\section*{Charge states of isolated hydrogen in silicon}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Hydrogen is dilute and isolated: each atom is independent of the others and forms no complex with a dopant, a defect or a second hydrogen.
\item Each atom has one of three charge states, $q=+1,0,-1$, holding $n=1-q$ electrons, that is, 0, 1 or 2.
\item The atom exchanges electrons with the bands, and the exchange is in equilibrium at temperature $T$ and Fermi level $E_F$.
\item The energies of the states of charge $q$ do not depend on $E_F$.
\item The neutral state has spin degeneracy $g$. The charged states are nondegenerate in spin.
\item $E_F$ and all levels are electron energies on one common scale. Charge is counted in units of the elementary charge $e$.
\end{itemize}

The total hydrogen density is $N_H$, and $f_q$ is the fraction in charge state $q$, so that
\begin{equation}
[\mathrm{H}^{q}]=N_H f_q,\qquad f_++f_0+f_-=1 .
\label{eq:norm}
\end{equation}

\subsection*{2. Statistical weight of a charge state}

Let $i$ number the states of charge $q$ apart from spin: the site of the atom, its vibrations and those of the relaxed lattice. Their energies are $\varepsilon_{q,i}$. The sum over them defines a free energy $F_q$ without the spin factor:
\begin{equation}
e^{-F_q/k_BT}=\sum_i e^{-\varepsilon_{q,i}/k_BT}.
\label{eq:F}
\end{equation}

In the grand canonical ensemble a state with $n$ electrons has the weight $\exp[-(\varepsilon-nE_F)/k_BT]$. Summing over $i$ and over spin, with $n=1-q$, gives
\begin{equation}
f_+\propto e^{-F_+/k_BT},\qquad
f_0\propto g\,e^{-(F_0-E_F)/k_BT},\qquad
f_-\propto e^{-(F_--2E_F)/k_BT}.
\label{eq:weights}
\end{equation}
The factor of proportionality is the same for all three.

\subsection*{3. Donor and acceptor levels}

The donor level $E_D$ is the Fermi level at which the exponents of H$^+$ and H$^0$ in \eqref{eq:weights} are equal. The acceptor level $E_A$ is the one at which those of H$^0$ and H$^-$ are equal. Hence
\begin{equation}
E_D=F_0-F_+,\qquad E_A=F_--F_0 .
\label{eq:levels}
\end{equation}
The spin factor $g$ is not part of these levels and stays visible in the formulas below.

The difference of the levels is the effective correlation energy
\begin{equation}
U=E_A-E_D=F_++F_--2F_0 .
\label{eq:U}
\end{equation}
It is the change of $F$ in the reaction $2\,\mathrm{H}^0\to\mathrm{H}^++\mathrm{H}^-$. Negative $U$ means $E_D>E_A$: the donor level lies above the acceptor level.

Write $\omega_q=F_q-(1-q)E_F$ for the numerators of the exponents. From \eqref{eq:levels},
\begin{equation}
\omega_+-\omega_0=E_F-E_D,\qquad \omega_--\omega_0=E_A-E_F .
\label{eq:omega}
\end{equation}
The two differences add up to $U$. For $U<0$ at least one of them is negative, so at no Fermi level is $\omega_0$ the lowest of the three. The lowest one changes from $\omega_+$ to $\omega_-$ where the two are equal, at
\begin{equation}
\bar E=\tfrac12(E_D+E_A).
\label{eq:Ebar}
\end{equation}

\subsection*{4. Ratios of the charge states}

Dividing the weights \eqref{eq:weights} by that of H$^0$ and inserting \eqref{eq:levels} gives
\begin{equation}
\frac{[\mathrm{H}^+]}{[\mathrm{H}^0]}=\frac1g\,e^{(E_D-E_F)/k_BT},\qquad
\frac{[\mathrm{H}^-]}{[\mathrm{H}^0]}=\frac1g\,e^{(E_F-E_A)/k_BT}.
\label{eq:ratios}
\end{equation}
The quotient of the two is free of $g$:
\begin{equation}
\boxed{\;\frac{[\mathrm{H}^+]}{[\mathrm{H}^-]}
=\exp\!\left[\frac{E_D+E_A-2E_F}{k_BT}\right]\;}
\label{eq:main}
\end{equation}
The factor 2 before $E_F$ arises because H$^-$ holds two electrons more than H$^+$. A rise of $E_F$ by $\tfrac12k_BT\ln 10$ therefore lowers this ratio tenfold, whereas the one-electron ratio $[\mathrm{H}^+]/[\mathrm{H}^0]$ needs a rise of $k_BT\ln 10$.

The product of the two ratios is free of $E_F$:
\begin{equation}
\frac{[\mathrm{H}^+][\mathrm{H}^-]}{[\mathrm{H}^0]^2}
=\frac1{g^2}\,e^{(E_D-E_A)/k_BT}.
\label{eq:massaction}
\end{equation}
If $E_D-E_A>2k_BT\ln g$, the right side exceeds 1. Then the larger of $[\mathrm{H}^+]$ and $[\mathrm{H}^-]$ exceeds $[\mathrm{H}^0]$ at every Fermi level.

\subsection*{5. Where site counts enter}

Let charge state $q$ have $\nu_q$ equivalent sites per primitive cell, in a crystal of $M$ cells, with site energy $\varepsilon_q$ and vibrational free energy $\varphi_q$. The sum \eqref{eq:F} then contains $M\nu_q$ equal terms, and
\begin{equation}
F_q=\varepsilon_q+\varphi_q-k_BT\ln(M\nu_q).
\label{eq:sites}
\end{equation}
Insertion into \eqref{eq:levels} cancels $M$ and gives
\begin{align}
E_D&=(\varepsilon_0+\varphi_0)-(\varepsilon_++\varphi_+)+k_BT\ln\frac{\nu_+}{\nu_0},\\
E_A&=(\varepsilon_-+\varphi_-)-(\varepsilon_0+\varphi_0)+k_BT\ln\frac{\nu_0}{\nu_-}.
\end{align}
The levels in \eqref{eq:main} thus include site counts and vibrations and belong to the temperature $T$. If the logarithms are left out of the levels, the right side of \eqref{eq:main} must be multiplied by $\nu_+/\nu_-$.

\subsection*{6. Neutral fraction and its upper bound}

Dividing the normalisation \eqref{eq:norm} by $f_0$ and inserting \eqref{eq:ratios} gives
\begin{equation}
f_0=\left[1+\frac1g\left(e^{(E_D-E_F)/k_BT}+e^{(E_F-E_A)/k_BT}\right)\right]^{-1}.
\label{eq:f0}
\end{equation}
For any real $a$ and $b$,
\begin{equation}
e^a+e^b=2e^{(a+b)/2}\cosh\frac{a-b}{2}.
\label{eq:cosh}
\end{equation}
Set $a=(E_D-E_F)/k_BT$ and $b=(E_F-E_A)/k_BT$. The half sum is $(E_D-E_A)/2k_BT$, free of $E_F$. The half difference is
\begin{equation}
y=\frac{\bar E-E_F}{k_BT}.
\label{eq:y}
\end{equation}
Therefore
\begin{equation}
f_0=\left[1+\frac2g\,e^{(E_D-E_A)/2k_BT}\cosh y\right]^{-1}.
\label{eq:f0cosh}
\end{equation}
Since $\cosh y\ge1$, with equality at $y=0$,
\begin{equation}
\boxed{\;f_0\le f_0^{\max}=\frac{1}{1+\dfrac2g\,
\exp\!\left[\dfrac{E_D-E_A}{2k_BT}\right]}\;}
\label{eq:bound}
\end{equation}
The bound is reached at $E_F=\bar E$, midway between the two levels. There \eqref{eq:main} gives $[\mathrm{H}^+]=[\mathrm{H}^-]$.

For $E_D>E_A$ the exponential in \eqref{eq:bound} exceeds 1, so $f_0^{\max}<g/(g+2)$. With $g=2$, less than half of the hydrogen is neutral at any Fermi level.

\subsection*{7. Mean charge and neutrality of the crystal}

The mean charge per hydrogen atom is $\langle q\rangle=f_+-f_-$. By \eqref{eq:ratios} it equals $f_0(e^a-e^b)/g$, and
\begin{equation}
e^a-e^b=2e^{(a+b)/2}\sinh\frac{a-b}2 .
\end{equation}
With \eqref{eq:f0cosh} this becomes
\begin{equation}
\langle q\rangle=\frac{\sinh y}{\cosh y+\tfrac g2\,e^{-(E_D-E_A)/2k_BT}}.
\label{eq:q}
\end{equation}
The denominator is positive, so $\langle q\rangle$ has the sign of $y$. Hydrogen acts as a net donor for $E_F<\bar E$ and as a net acceptor for $E_F>\bar E$. When $(E_D-E_A)/k_BT\to\infty$ at fixed $y$, the second term of the denominator vanishes and $\langle q\rangle\to\tanh y$.

The slope follows from the weights. By \eqref{eq:weights}, each $f_q$ is proportional to a constant times $e^{-qE_F/k_BT}$, apart from a factor common to all three. Differentiating the normalised average gives
\begin{equation}
k_BT\,\frac{d\langle q\rangle}{dE_F}
=-\left(\langle q^2\rangle-\langle q\rangle^2\right)
=-\left(1-f_0-\langle q\rangle^2\right),
\label{eq:slope}
\end{equation}
where $\langle q^2\rangle=f_++f_-=1-f_0$. The bracket is a variance, and it is positive because all three fractions are positive. So $\langle q\rangle$ falls steadily as $E_F$ rises.

Let $n$ and $p$ be the densities of free electrons and holes, and $N_D^+$ and $N_A^-$ those of ionised shallow donors and acceptors. If no other charges are present, neutrality of the crystal requires
\begin{equation}
N_A^-+n-N_D^+-p=N_H\langle q\rangle .
\label{eq:neutral}
\end{equation}
For a prescribed $E_F$, the right side is the net negative charge density that dopants and carriers together must supply.

\subsection*{8. Illustration: compensated silicon, Fermi level at midgap}

Given are a temperature of 450 K, a total density of isolated hydrogen of 10¹⁴ cm$^{-3}$, and a Fermi level held at midgap $E_m$, the mean of the two band edges, by compensating dopants. The levels are assumed parameters of a model: $E_D$ lies 0.4 eV above $E_m$ and $E_A$ lies 0.1 eV below it, both taken at the stated temperature with site counts included. The neutral state is assumed to have $g=2$. Measuring the levels from $E_m$ removes the band gap from the calculation.

\textbf{Energies.} The thermal energy $k_BT$ is 38.8 meV. The level separation $E_D-E_A$ is 0.500 eV, which is larger than $2k_BT\ln g$, or 0.0538 eV. The midpoint $\bar E$ lies 0.150 eV above $E_m$, so $E_F<\bar E$ and hydrogen is a net donor.

\textbf{Charged states.} With $E_F=E_m$, equation \eqref{eq:main} becomes
\begin{equation}
\frac{[\mathrm{H}^+]}{[\mathrm{H}^-]}
=\exp\!\left[\frac{(E_D-E_m)+(E_A-E_m)}{k_BT}\right],
\end{equation}
which gives a ratio of 2290. A rise of $E_F$ by 44.6 meV would lower it tenfold.

\textbf{All three states.} Equations \eqref{eq:f0} and \eqref{eq:ratios} give

\begin{center}
\begin{tabular}{lll}
State & Fraction & Density (cm$^{-3}$)\\
\hline
H$^+$ & 0.9995 & 9.995 × 10¹³\\
H$^0$ & 6.62 × 10⁻⁵ & 6.62 × 10⁹\\
H$^-$ & 4.36 × 10⁻⁴ & 4.36 × 10¹⁰
\end{tabular}
\end{center}

\textbf{Bound.} Equation \eqref{eq:bound} gives $f_0^{\max}$ as 0.00158. The neutral fraction at midgap is 0.0418 times this bound, because $E_F$ is away from $\bar E$.

The plot below shows the three fractions against the Fermi level measured from midgap, with the temperature held at 450 K and $E_D$, $E_A$ and $g$ fixed at the values above. The curves of H$^+$ and H$^-$ cross at $\bar E$, where the neutral fraction has its maximum $f_0^{\max}$. Even there H$^0$ stays far below the two charged states.

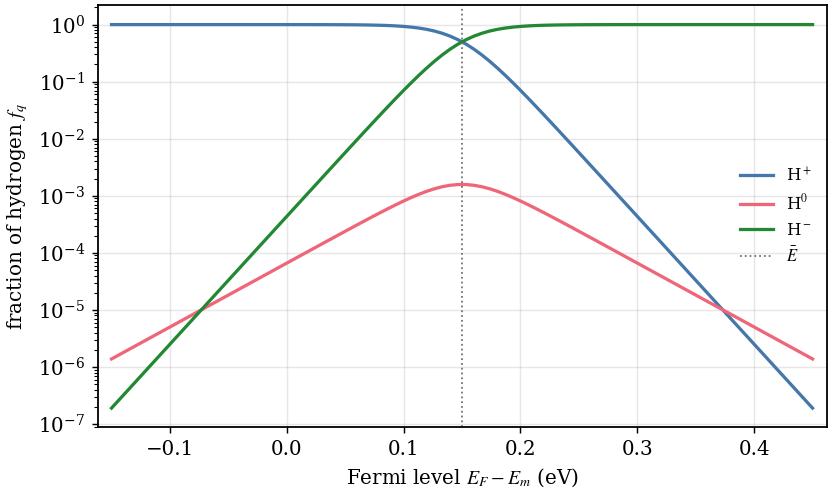

\textbf{Charge balance.} The mean charge $\langle q\rangle$ is 0.9991. By \eqref{eq:neutral}, dopants and carriers must together supply a net negative charge density of 9.991 × 10¹³ elementary charges per cm$^3$ to hold the Fermi level of this model at midgap.